Dear colleague,

The rate constant for H and D moving as a two-dimensional gas on graphite,

$$k_0=d\sqrt{\frac{2\pi k_BT}{\mu}}\;e^{-\beta E},$$

assumes that their relative motion is classical. Here $\beta=1/k_BT$, $\mu$ is the reduced mass, and $E$ is the barrier height at separation $d$. The rate per unit area is the rate constant times both areal densities.

**Where the assumption enters**

Take a dilute layer in thermal equilibrium on a flat surface, and let every inward passage of the barrier react, regardless of spin. Near the barrier I adopt the separable model

$$\mathcal H=\frac{p_x^2}{2\mu}+\frac{L^2}{2\mu d^2}+E-\tfrac12\mu\omega^2x^2,$$

where $x$ is the separation minus $d$, $p_x$ its momentum, $L$ the angular momentum, and $\omega$ sets the barrier's curvature. With $L=m\hbar$ for integer $m$, the thermal flux through the barrier gives

$$k=\frac{k_BT}{hq}\,Q\,\kappa\,e^{-\beta E},\qquad Q=\sum_{m=-\infty}^{\infty}e^{-m^2\theta/T},\qquad \kappa=\beta\int_{-\infty}^{\infty}P(\epsilon)\,e^{-\beta\epsilon}\,d\epsilon .$$

Here $q=2\pi\mu k_BT/h^2$ is the relative translational partition function per unit area, $\theta=\hbar^2/(2\mu d^2k_B)$, and $P$ is the transmission probability at radial energy $\epsilon$ above the barrier top.

Classical motion enters twice. The sum becomes an integral, $Q=\sqrt{\pi T/\theta}$, and $P$ becomes a unit step, so $\kappa=1$. Then $k=k_0$. This is also the collision-theory result: the width $2d$ times the mean relative speed $\sqrt{\pi k_BT/2\mu}$ times $e^{-\beta E}$.

**Dropping it**

For the rotation, Poisson summation gives

$$Q=\sqrt{\frac{\pi T}{\theta}}\left(1+2e^{-\pi^2T/\theta}+2e^{-4\pi^2T/\theta}+\dots\right).$$

Since $\theta\propto\hbar^2$, this correction vanishes faster than any power of $\hbar$.

For the radial motion, a parabolic barrier has Kemble's transmission probability $P=1/(1+e^{-2\pi\epsilon/\hbar\omega})$. Put $u=\beta\hbar\omega$ and $s=e^{-2\pi\epsilon/\hbar\omega}$. Then

$$\kappa=\frac{u}{2\pi}\int_0^\infty\frac{s^{u/2\pi-1}}{1+s}\,ds=\frac{u/2}{\sin(u/2)} .$$

The integral converges for $u<2\pi$, that is, above $T_c=\hbar\omega/2\pi k_B$. Expanding in $\hbar$ gives the first correction:

$$\frac{k}{k_0}=1+\frac1{24}\left(\frac{\hbar\omega}{k_BT}\right)^2+O(\hbar^4).$$

It is positive: tunnelling below the top outweighs reflection above it.

**Its size at 40 K**

Masses of 1.008 and 2.014 amu give $\mu$ = 0.672 amu. I assume $d$ = 4 Å, $E$ = 20 meV and $\hbar\omega$ = 10 meV, so the following numbers belong to this model rather than to graphite itself.

The rotational temperature $\theta$ is 2.26 K. The exponent $\pi^2T/\theta$ is then 175, and the relative rotational correction is 2.1 × 10⁻⁷⁶.

The crossing has $u$ = 2.90 and $T_c$ = 18.5 K, so the convergence condition holds. The first correction raises the rate by 35%, and the full factor $\kappa$ raises it by 46%, from 2.13 × 10⁻⁵ to 3.11 × 10⁻⁵ cm²/s.

The plot below shows $k/k_0$ against temperature at fixed $\hbar\omega$ = 10 meV, from the full factor $\kappa$ and from the first correction alone. On warming, the two curves merge and approach the classical value of 1. On cooling toward $T_c$, the first correction increasingly underestimates the parabolic barrier's rate.

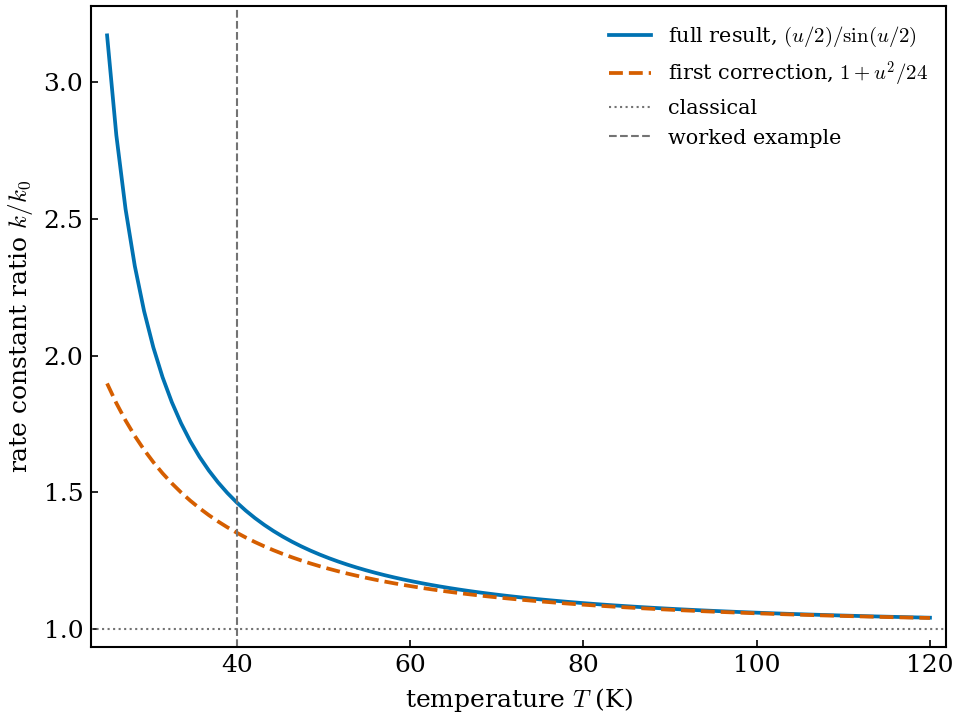

The parabola admits energies $\epsilon<-E$, below that of the separated atoms at rest. Because $P<e^{2\pi\epsilon/\hbar\omega}$, their contribution to $\kappa$ is less than

$$\frac{u}{2\pi-u}\,e^{-(2\pi-u)E/\hbar\omega},$$

which here equals 9.9 × 10⁻⁴.

With $Q$ at its classical value, the activation energy you would read from an Arrhenius plot is

$$-\frac{d\ln k}{d\beta}=E+\frac{k_BT}{2}-k_BT\left(1-\frac u2\cot\frac u2\right).$$

The last term is the quantum correction. It lowers the model's apparent activation energy at 40 K from 21.7 to 18.9 meV.